# Reading an edge loss from two yields

A two-layer backside-illuminated image sensor is made by bonding a pixel wafer to a logic wafer. Both wafers lose dies near the edge. This guide infers the yield of the centre and of the edge from two numbers, neither of which is resolved by position: the mean yield of single wafers and the yield of bonded stacks. At each stop, write down your prediction before you read on.

## 1. The model and the data

Each wafer has $m$ die sites. At site $i$ a die works with probability $y_i$. The premises are:

- The pixel wafer and the logic wafer have the same map $y_i$.
- Given the map, dies fail independently, both between sites and between wafers.
- Bonding is blind: wafers are paired without regard to which dies work. Site $i$ lands on site $i$.
- A stacked die works if both of its layers work. Bonding itself causes no failures (section 7 drops this premise).
- The map has two levels: $y_c$ at centre sites and $y_e$ at edge sites, with $y_c>y_e$. The fraction of edge sites is $f$.

Angle brackets denote the average over the $m$ sites, so the mean yield is $Y=\langle y\rangle$, taken to be positive. The relative spatial standard deviation $v$ is defined by $v^2=\langle (y-Y)^2\rangle/Y^2$.

The following data are made up for this exercise and rounded as measured yields would be.

| Quantity | Value |
|---|---|
| Sites per wafer, $m$ | 600 |
| Edge sites per wafer | 216 |
| Single wafers tested, $W_1$ | 50 |
| Bonded stacks tested, $W_2$ | 40 |
| Mean single-wafer yield, $Y$ | 0.793 |
| Blind stack yield, $S$ | 0.649 |
| Rounding step of both yields, $q$ | 0.001 |

Every site is tested on every wafer and every stack. The stacks are built from wafers other than the $W_1$ single ones. The edge fraction is $f=$ 0.36.

**Stop and predict.** Multiplying the mean yields of the two layers gives $Y^2$. Should the stack yield lie above or below this product?

## 2. Why the stack beats the product

At site $i$ the two layers fail independently, so the stacked die works with probability $y_i^2$. For $n$ wafers with the same map the probability is $y_i^n$, and the expected stack yield is

$$S_n=\langle y^n\rangle .$$

Write $y_i=Y(1+\varepsilon_i)$. Then $\langle\varepsilon\rangle=0$, $\langle\varepsilon^2\rangle=v^2$ and $\varepsilon_i\ge-1$. Bernoulli's inequality, $(1+\varepsilon)^n\ge 1+n\varepsilon$ for whole $n\ge1$ and $\varepsilon\ge-1$, can be averaged over the sites. The linear term drops out, which leaves

$$S_n\ge Y^n .$$

The stack yield therefore lies at or above the product. To find the size of the gain, expand the power and average:

$$S_n=Y^n\left[1+\frac{n(n-1)}{2}v^2+\sum_{k=3}^{n}\binom{n}{k}\langle\varepsilon^k\rangle\right].$$

Let $\eta$ be the largest $|\varepsilon_i|$. Since $|\langle\varepsilon^k\rangle|\le\eta^{k-2}v^2$, the sum over $k\ge3$ vanishes relative to $v^2$ as $\eta\to0$ at fixed $n$. For small variation, then,

$$S_n\approx Y^n\left[1+\frac{n(n-1)}{2}v^2\right].$$

**Stop and predict.** How large is the error of this approximation for the two-layer sensor?

It is zero. For $n=2$ the sum over $k\ge3$ has no terms, so

$$S=S_2=Y^2(1+v^2)$$

holds for variation of any size. This makes the stack a measuring instrument for the map: the excess over $Y^2$ is the spatial variance,

$$D\equiv S-Y^2=\langle(y-Y)^2\rangle .$$

The data give $Y^2=$ 0.6288 and $D=$ 0.0202. Hence $v=\sqrt{D}/Y=$ 0.179. The shared map yields $mD=$ 12.1 more working stacked dies per bonded pair than the product $Y^2$ predicts.

## 3. From the variance to the two zones

The unknowns are $y_c$ and $y_e$. Let $\delta=y_c-y_e$ be the edge loss.

**Stop and predict.** Which combination of $f$ and $\delta$ gives the variance of a two-level map? Test your guess at $f=0$ and $f=1$, where the map is uniform.

The mean is $Y=(1-f)y_c+fy_e$. Replacing first $y_e$ by $y_c-\delta$, then $y_c$ by $y_e+\delta$, gives

$$y_c=Y+f\delta,\qquad y_e=Y-(1-f)\delta .$$

The variance is the weighted sum of the squared deviations:

$$D=(1-f)(f\delta)^2+f\big[(1-f)\delta\big]^2=f(1-f)\delta^2 .$$

It vanishes at both ends, as required. Solving for the edge loss gives

$$\delta=\pm\sqrt{\frac{S-Y^2}{f(1-f)}} .$$

**Stop and predict.** Can the two yields decide the sign?

They cannot, because $D$ contains $\delta^2$. The negative root would describe a wafer with a centre yield of 0.687 and an edge yield of 0.982. Both are admissible probabilities. The premise $y_c>y_e$ selects the positive root:

| Inferred parameter | Value |
|---|---|
| Edge loss $\delta$ | 0.296 |
| Centre yield $y_c$ | 0.899 |
| Edge yield $y_e$ | 0.604 |

Inserting these values in $(1-f)y_c^2+fy_e^2$ returns 0.649, the stack yield in the data table.

The parabola crosses the measured stack yield twice, at edge losses of equal size and opposite sign, $\delta=\pm$0.296. It shows the stack yield of the two-level map against $\delta$, with the mean yield held at $Y=$ 0.793 and the edge fraction at $f=$ 0.36. Near its minimum at $Y^2$ the curve is flat, so a small change in $S$ there corresponds to a large change in $\delta$.

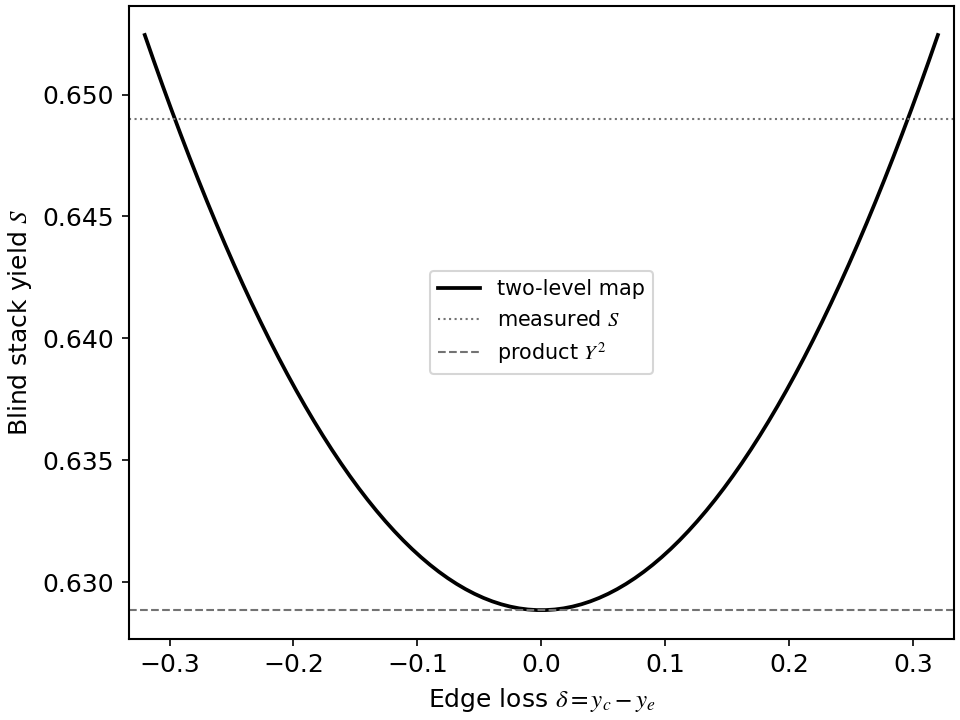

## 4. How uncertain are the two yields?

**Stop and predict.** The single-wafer yield comes from $W_1m$ tested dies. Is its counting variance $Y(1-Y)/(W_1m)$?

That formula belongs to dies that all have the same success probability $Y$. Here the sites are fixed and have different probabilities. A die at site $i$ contributes the variance $y_i(1-y_i)$, and independent contributions add. Dividing the variance of the total count by $(W_1m)^2$ gives

$$\frac{\langle y(1-y)\rangle}{W_1m}=\frac{Y-S}{W_1m} .$$

The stack yield thus supplies the second moment needed for the error of the single-wafer yield. The identity $Y(1-Y)=(Y-S)+D$ shows that the equal-probability formula is too large by $D/(W_1m)$.

A stacked die works with probability $y_i^2$, so the same argument gives the counting variance $(S-S_4)/(W_2m)$, where

$$S_4=\langle y^4\rangle=(1-f)y_c^4+fy_e^4 .$$

Rounding adds a second contribution. Treat the rounding error as independent of the counts and uniformly distributed over an interval of width $q$. Its variance is then $q^2/12$, and

$$\sigma_Y^2=\frac{Y-S}{W_1m}+\frac{q^2}{12},\qquad
\sigma_S^2=\frac{S-S_4}{W_2m}+\frac{q^2}{12}.$$

With the measured yields and the inferred zone yields inserted, $\sigma_Y=$ 0.00221 and $\sigma_S=$ 0.00277. The two errors are independent because the single wafers and the stacks are different wafers.

## 5. Carrying the errors to the parameters

Start with the spatial variance. From $dD=dS-2Y\,dY$ it follows that

$$\sigma_D^2=\sigma_S^2+4Y^2\sigma_Y^2 ,$$

to first order in the errors, which gives $\sigma_D=$ 0.0045. The term $2Y\sigma_Y=$ 0.0035 is larger than $\sigma_S$. Halving $\sigma_Y$ would therefore reduce $\sigma_D$ more than halving $\sigma_S$.

**Stop and predict.** Suppose the edge loss were smaller, with $\sigma_D$ and $f$ unchanged. Would the absolute error of $\delta$ shrink with it?

Differentiating $D=f(1-f)\delta^2$ gives

$$\sigma_\delta=\frac{\sigma_D}{2f(1-f)\,\delta} .$$

The error grows as $\delta$ falls, because the square root becomes steep near zero. Here $\sigma_\delta=$ 0.033.

Next take the zone yields. Differentiating $y_c=Y+f\delta$ with $d\delta=(dS-2Y\,dY)/[2f(1-f)\delta]$ gives

$$dy_c=dY+\frac{dS-2Y\,dY}{2(1-f)\delta}
=\frac{\tfrac12 dS-\big[Y-(1-f)\delta\big]dY}{(1-f)\delta}.$$

The square bracket is $y_e$. The same steps for $y_e=Y-(1-f)\delta$ produce the bracket $Y+f\delta=y_c$. The result is a symmetric pair:

$$dy_c=\frac{\tfrac12 dS-y_e\,dY}{(1-f)\delta},\qquad
dy_e=\frac{y_c\,dY-\tfrac12 dS}{f\delta}.$$

Since $dY$ and $dS$ are independent, their contributions add in quadrature:

$$\sigma_c=\frac{\sqrt{\tfrac14\sigma_S^2+y_e^2\sigma_Y^2}}{(1-f)\delta},\qquad
\sigma_e=\frac{\sqrt{\tfrac14\sigma_S^2+y_c^2\sigma_Y^2}}{f\delta}.$$

**Stop and predict.** Are the errors of $y_c$ and $y_e$ independent too?

Both come from the same two data, and each datum enters them with opposite signs. Averaging the product $dy_c\,dy_e$ and using $f(1-f)\delta^2=D$ gives

$$\operatorname{cov}(y_c,y_e)=-\frac{y_cy_e\sigma_Y^2+\tfrac14\sigma_S^2}{D}<0 .$$

If the centre yield is overestimated, the edge yield tends to be underestimated.

| Parameter | Estimate | Standard error |
|---|---|---|
| $y_c$ | 0.899 | 0.010 |
| $y_e$ | 0.604 | 0.023 |
| $\delta$ | 0.296 | 0.033 |

The correlation coefficient of $y_c$ and $y_e$ is -0.981. Adding $\sigma_c^2$ and $\sigma_e^2$ without the covariance would therefore underestimate the variance of $\delta=y_c-y_e$, which is $\sigma_c^2+\sigma_e^2-2\operatorname{cov}(y_c,y_e)$.

The linear step can be checked by inverting shifted data. Replacing $D$ by $D-\sigma_D$ and $D+\sigma_D$ in the square root gives $\delta=$ 0.261 and 0.327. The linear interval $\delta\pm\sigma_\delta$ runs from 0.263 to 0.329. Both ends of the inverted interval lie lower, because the square root is concave and stays below its tangent.

## 6. A prediction that is steadier than its parameters

Suppose a third wafer with the same map is added to the stack, under the same premises.

**Stop and predict.** The formula for small variation gives $Y^3(1+3v^2)$. Does an edge ring covering less than half of the sites push the true value above or below this?

For $n=3$ one further term remains, $Y^3\langle\varepsilon^3\rangle=\langle(y-Y)^3\rangle$. In the two-level map it equals

$$(1-f)(f\delta)^3-f\big[(1-f)\delta\big]^3=-f(1-f)(1-2f)\delta^3 ,$$

which is negative for $0<f<\tfrac12$ and $\delta>0$. The few poor sites lie further from the mean than the many good ones, and the cube gives them more weight. Thus

$$S_3=Y^3(1+3v^2)-f(1-f)(1-2f)\delta^3 .$$

The formula for small variation gives 0.5466, and the full expression gives 0.5449. The product $Y^3$ is 0.4987.

**Stop and predict.** The errors of $y_c$ and $y_e$ carry a factor $1/\delta$. Does the error of $S_3$ carry it as well?

Differentiate $S_3=(1-f)y_c^3+fy_e^3$ and insert the symmetric pair from section 5:

$$dS_3=\frac{3}{\delta}\left[\frac{y_c^2-y_e^2}{2}\,dS-y_cy_e(y_c-y_e)\,dY\right]
=3\left[\frac{y_c+y_e}{2}\,dS-y_cy_e\,dY\right].$$

The factor $\delta=y_c-y_e$ cancels. The opposed errors of the two zones compensate each other in the prediction, and the standard error

$$\sigma_{S_3}=3\sqrt{\left(\frac{y_c+y_e}{2}\right)^2\sigma_S^2+(y_cy_e)^2\sigma_Y^2}$$

is 0.0072. This exceeds the difference between the two formulas for $S_3$.

## 7. When bonding also fails

Now drop the premise of perfect bonding. Let a bond succeed with probability $b$, the same at all sites and independent of the layers. The measured stack yield is then $S=b\langle y^2\rangle$.

**Stop and predict.** If $b<1$ is mistaken for $b=1$, is the edge loss inferred too large or too small?

The correct second moment is $S/b$, so

$$\delta_b=\sqrt{\frac{S/b-Y^2}{f(1-f)}}>\delta .$$

Failed bonds hide part of the spatial gain, and the edge loss is inferred too small. For an assumed $b=$ 0.99, the same data give $\delta_b=$ 0.340, with a centre yield of 0.916 and an edge yield of 0.575. The shift in $\delta$ exceeds the standard error $\sigma_\delta$ from section 5. That error describes counting and rounding, and it contains no allowance for a wrong premise.

The two data $Y$ and $S$ cannot determine the three unknowns $y_c$, $y_e$ and $b$.

**Stop and predict.** Which further sorting of the stack results you already have would supply the missing equation?

Sort the stacked dies by zone. Their yields are $S_c=b\,y_c^2$ and $S_e=b\,y_e^2$. Take square roots and form the site average:

$$(1-f)\sqrt{S_c}+f\sqrt{S_e}=\sqrt b\,\big[(1-f)y_c+fy_e\big]=\sqrt b\,Y .$$

Therefore

$$b=\left[\frac{(1-f)\sqrt{S_c}+f\sqrt{S_e}}{Y}\right]^2,\qquad
y_c=\sqrt{\frac{S_c}{b}},\qquad y_e=\sqrt{\frac{S_e}{b}} .$$

Three data now fix three unknowns. The square roots of $S_c$ and $S_e$ also settle the sign of $\delta$, which the unsorted stack yield left open.